\section*{Poles and critical damping of an open RLC line: margin comments}

\paragraph{The claim.}
A uniform line has total series resistance $R>0$, total series inductance $L>0$ and total shunt capacitance $C>0$. An ideal voltage source drives one end and the other end is open. The poles of the transfer function from the source voltage to the open-end voltage are the roots of
\begin{equation}
LC\,s^2+RC\,s+\frac{(2n+1)^2\pi^2}{4}=0,\qquad n=0,1,2,\dots
\label{eq:claim}
\end{equation}
Mode $n$ is the pair of roots with index $n$, and it oscillates when the pair is not real. This happens for
\begin{equation}
R<(2n+1)\,\pi Z_0,\qquad Z_0=\sqrt{L/C},
\label{eq:threshold}
\end{equation}
so the fundamental, $n=0$, is critically damped at $R=\pi Z_0$. Here $Z_0$ is the characteristic impedance of the line with its resistance set to zero. The Laplace convention is $F(s)=\int_0^\infty f(t)e^{-st}\,dt$, and the line starts without charge or current.

\section*{First derivation: the line equations}

\paragraph{Comment 1: from totals to a differential equation.}
Let $\xi$ be the distance from the source divided by the line length. Because the line is uniform, a slice $d\xi$ carries the impedance $(R+sL)\,d\xi$ and the admittance $sC\,d\xi$. Kirchhoff's laws for the slice give
\begin{equation}
\frac{dV}{d\xi}=-(R+sL)\,I,\qquad \frac{dI}{d\xi}=-sC\,V .
\label{eq:tele}
\end{equation}
Differentiating the first equation and inserting the second gives
\begin{equation}
\frac{d^2V}{d\xi^2}=p\,V,\qquad p=sC(R+sL)=LC\,s^2+RC\,s .
\label{eq:p}
\end{equation}

\paragraph{Comment 2: the open end fixes the shape.}
At $\xi=1$ the current is zero, so $dV/d\xi=0$ there. The solution with this slope is
\begin{equation}
V(\xi)=V(1)\cosh\!\left[\sqrt p\,(1-\xi)\right].
\label{eq:shape}
\end{equation}
Setting $\xi=0$, where the source imposes the voltage, gives
\begin{equation}
H(s)=\frac{V(1)}{V(0)}=\frac{1}{\cosh\sqrt p}.
\label{eq:H}
\end{equation}
The point $s=-R/L$ needs no separate treatment. There $p=0$, the first equation in (\ref{eq:tele}) makes $V$ constant, and (\ref{eq:shape}) says the same.

\paragraph{Comment 3: the square root creates no branch point.}
The hyperbolic cosine is even, so its series contains whole powers of $p$:
\begin{equation}
\cosh\sqrt p=\sum_{m=0}^{\infty}\frac{p^m}{(2m)!}.
\end{equation}
This function is entire in $p$, and $p$ is a polynomial in $s$. The singularities of $H$ are therefore the zeros of the denominator. The numerator is 1, so no zero is cancelled.

\paragraph{Comment 4: no zeros are missed.}
Write $\sqrt p=a+ib$ with real $a$ and $b$. Then
\begin{equation}
|\cosh(a+ib)|^2=\sinh^2 a+\cos^2 b .
\label{eq:mod}
\end{equation}
Both terms must vanish, so $a=0$ and $b$ is an odd multiple of $\pi/2$. The two signs of $b$ give the same $p$. With
\begin{equation}
k_n=\frac{(2n+1)\pi}{2}
\end{equation}
the complete set of zeros is $p=-k_n^2$. Inserting $p$ from (\ref{eq:p}) gives (\ref{eq:claim}).

\paragraph{Comment 5: the threshold.}
The discriminant of (\ref{eq:claim}) is
\begin{equation}
\Delta_n=R^2C^2-(2n+1)^2\pi^2LC .
\end{equation}
The roots are non-real when $\Delta_n<0$. Since $R$, $L$ and $C$ are positive, this is $R<(2n+1)\pi\sqrt{L/C}$, which is (\ref{eq:threshold}). This completes the first derivation.

\paragraph{Comment 6: what critical damping does to the response.}
The derivative of $\cosh\sqrt p$ with respect to $p$ is $\sinh\sqrt p/(2\sqrt p)$, which equals $(-1)^n/(2k_n)$ at $p=-k_n^2$. The part of $H$ that is singular at pair $n$ is therefore
\begin{equation}
\frac{(-1)^n\,2k_n}{p+k_n^2}
=\frac{(-1)^n\,2k_n}{LC\left[(s+\alpha)^2+\omega_n^2\right]},
\qquad \alpha=\frac{R}{2L},\quad
\omega_n^2=\frac{k_n^2}{LC}-\alpha^2 .
\label{eq:part}
\end{equation}
For $\omega_n^2>0$ its inverse transform is proportional to $e^{-\alpha t}\sin(\omega_n t)/\omega_n$. At $\omega_n=0$ the two simple poles merge into a double pole, and the time function becomes $t\,e^{-\alpha t}$.

\section*{Second derivation: a ladder with $N$ sections}

\paragraph{Comment 7: the finite circuit.}
Divide the totals equally among $N$ sections. Each section has the series impedance $(R+sL)/N$, followed by a capacitor $C/N$ to ground. Let $V_0$ be the source voltage and $V_k$ the voltage on capacitor $k$. The current balance at node $k$, multiplied by the series impedance, is
\begin{equation}
V_{k-1}-2V_k+V_{k+1}=\frac{p}{N^2}\,V_k,\qquad p=sC(R+sL),
\label{eq:ladder}
\end{equation}
for $k=1,\dots,N$. No current leaves the last node towards the open side, which is expressed by the auxiliary value $V_{N+1}=V_N$.

\paragraph{Comment 8: the transfer function is one over a polynomial.}
Set $V_N=V_{N+1}=1$ and run (\ref{eq:ladder}) backwards to $V_0$. Each step multiplies by $2+p/N^2$ and subtracts the previous value, while the first step gives $V_{N-1}=1+p/N^2$. Hence $D_N(p)=V_0/V_N$ is a polynomial of degree $N$. At $p=0$ all voltages are equal, so $D_N(0)=1$.

\paragraph{Comment 9: all zeros of the polynomial.}
A zero of $D_N$ is a value of $p$ at which the ladder has a nonzero solution with $V_0=0$. Try $V_k=\sin k\varphi$. Equation (\ref{eq:ladder}) then requires $p=-4N^2\sin^2(\varphi/2)$, and the open end requires
\begin{equation}
\sin (N+1)\varphi-\sin N\varphi
=2\cos\!\left[(N+\tfrac12)\varphi\right]\sin\frac{\varphi}{2}=0 .
\end{equation}
The solutions with $0<\varphi<\pi$ are $\varphi_n=(2n+1)\pi/(2N+1)$, where $n=0,\dots,N-1$. They give $p=-\lambda_{n,N}$ with
\begin{equation}
\lambda_{n,N}=4N^2\sin^2\frac{(2n+1)\pi}{2(2N+1)} .
\label{eq:lam}
\end{equation}
In each solution $V_N\neq0$, because $V_N=V_{N+1}=0$ would make every voltage vanish under the backward recurrence. These are $N$ distinct zeros of a polynomial of degree $N$, so the list is complete and
\begin{equation}
D_N(p)=\prod_{n=0}^{N-1}\left(1+\frac{p}{\lambda_{n,N}}\right).
\label{eq:prod}
\end{equation}

\paragraph{Comment 10: the limit neither loses nor adds poles.}
For fixed $n$, replacing the sine by its small argument gives
\begin{equation}
\lim_{N\to\infty}\lambda_{n,N}=\frac{(2n+1)^2\pi^2}{4}=\lambda_n .
\end{equation}
Convergence of each zero separately does not yet settle the limit of the product. The inequality $\sin x\ge 2x/\pi$ for $0\le x\le\pi/2$ supplies what is missing:
\begin{equation}
\sqrt{\lambda_{n,N}}\ \ge\ \frac{2N}{2N+1}\,(2n+1)\ \ge\ \frac23\,(2n+1).
\end{equation}
Thus $|p|/\lambda_{n,N}\le 9|p|/[4(2n+1)^2]$. This bound is independent of $N$ and has a finite sum over $n$. Tannery's theorem for products then gives
\begin{equation}
\frac{1}{H(s)}=\lim_{N\to\infty}D_N(p)=\prod_{n=0}^{\infty}\left(1+\frac{p}{\lambda_n}\right).
\end{equation}
An absolutely convergent product vanishes if and only if one of its factors vanishes. The poles are therefore the solutions of $LC\,s^2+RC\,s=-\lambda_n$, which is (\ref{eq:claim}).

\paragraph{Comment 11: the threshold by completing the square.}
Dividing by $LC$ and completing the square gives
\begin{equation}
\left(s+\frac{R}{2L}\right)^2=\frac{R^2}{4L^2}-\frac{\lambda_n}{LC}.
\end{equation}
The right side is negative when $R<2\sqrt{\lambda_n}\sqrt{L/C}=(2n+1)\pi Z_0$, and it vanishes at equality. This is (\ref{eq:threshold}) and completes the second derivation.

\section*{What each route assumes}

\paragraph{Comment 12: shared premises.}
Both routes take $R$, $L$ and $C$ as uniformly distributed and independent of frequency, voltage and time. Both set the shunt conductance, the source impedance and the current at the open end to zero.

The source premise affects every pole. With a source resistance $R_s$, the current at the source end follows from (\ref{eq:tele}) and (\ref{eq:shape}), and the denominator of the transfer function becomes
\begin{equation}
\cosh\sqrt p+R_s\,sC\,\frac{\sinh\sqrt p}{\sqrt p}.
\end{equation}
At $p=-k_n^2$ the first term is zero and the second is $(-1)^nR_s\,sC/k_n$. Since $s=0$ would give $p=0$, the second term is nonzero for $R_s>0$. None of the roots of (\ref{eq:claim}) then remains a pole.

\paragraph{Comment 13: separate premises.}
The first route assumes that voltage and current are differentiable along the line and obey (\ref{eq:tele}). It then uses the zeros of the complex hyperbolic cosine.

The second route assumes Kirchhoff's laws for a finite circuit and defines the line as the limit of ladders with equal sections. It uses the factorisation of a polynomial and Tannery's theorem, and it needs neither a differential equation nor a hyperbolic function.

\section*{The result applied to an interposer trace}

\paragraph{Comment 14: numbers for one trace.}
A trace of length 10~mm has the totals $R=20~\Omega$, $L=3.5$~nH and $C=1.5$~pF. Then $Z_0=48.3~\Omega$, and the fundamental is critically damped at $\pi Z_0=152~\Omega$. The resistance of the trace lies below this value, so by (\ref{eq:threshold}) all its modes oscillate.

Their common decay rate is $\alpha=2.86$~ns$^{-1}$. From (\ref{eq:part}), the frequencies $\omega_n/2\pi$ of the first two modes are 3.42~GHz and 10.3~GHz. Over one period of the fundamental, its envelope falls to 0.434 of its starting value.

\paragraph{Comment 15: critical length.}
If the trace is lengthened with its values per unit length unchanged, $R$ grows in proportion to the length while $Z_0$ stays fixed. The fundamental becomes critically damped at the length
\begin{equation}
\ell_c=\frac{\pi Z_0}{R/\ell},
\end{equation}
which is 75.9~mm for this trace.

\paragraph{Comment 16: a critical fundamental does not silence the line.}
At $R=\pi Z_0$, equation (\ref{eq:part}) gives
\begin{equation}
\omega_n^2=\frac{\left[(2n+1)^2-1\right]\pi^2}{4LC}=\frac{n(n+1)\pi^2}{LC}.
\end{equation}
This is zero for $n=0$ and positive for every $n\ge1$, so all higher modes still oscillate. More generally, the threshold $(2n+1)\pi Z_0$ grows without bound, and for any finite $R$ infinitely many modes oscillate.

\paragraph{Comment 17: why a single lumped section gives $2Z_0$.}
For $N=1$, equation (\ref{eq:lam}) gives $\lambda_{0,1}=4\sin^2(\pi/6)=1$. The pole equation is then $LC\,s^2+RC\,s+1=0$, which is critically damped at $R=2Z_0$. For the trace values this is 96.6~$\Omega$. When $2Z_0<R<\pi Z_0$, the single section has two real poles, while the fundamental of the distributed line still oscillates.

The scaled squared frequency $LC\,\omega_0^2$ of the fundamental is plotted against $R$ for the distributed line and for ladders with $N=1$, 2 and 4 sections, where $\lambda_{0,N}$ takes the place of $k_0^2$ in (\ref{eq:part}); $L=3.5$~nH and $C=1.5$~pF are held fixed. The fundamental oscillates where its curve is above zero and is critically damped where the curve crosses zero. This crossing moves from $2Z_0=96.6~\Omega$ for the single section towards $\pi Z_0=152~\Omega$ for the line as $N$ grows.

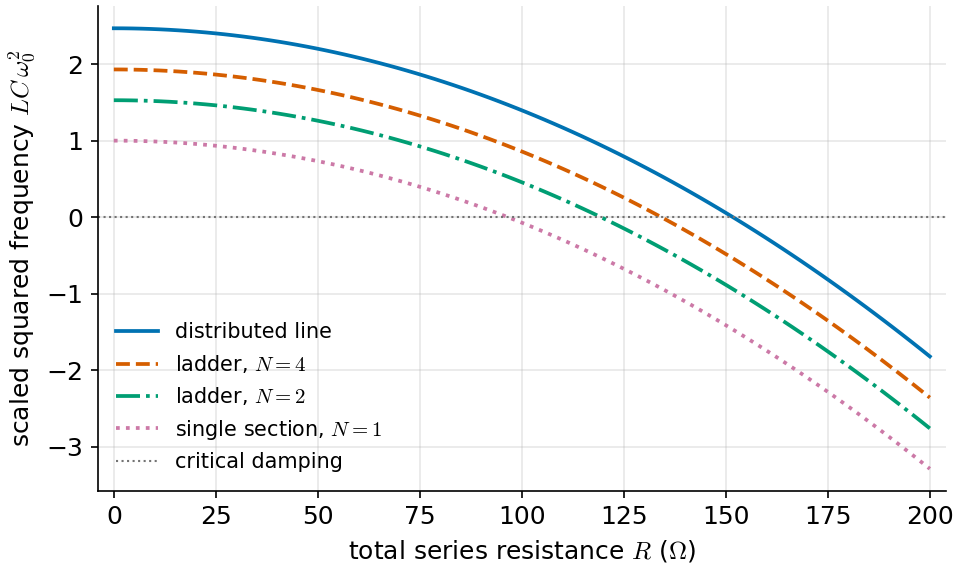

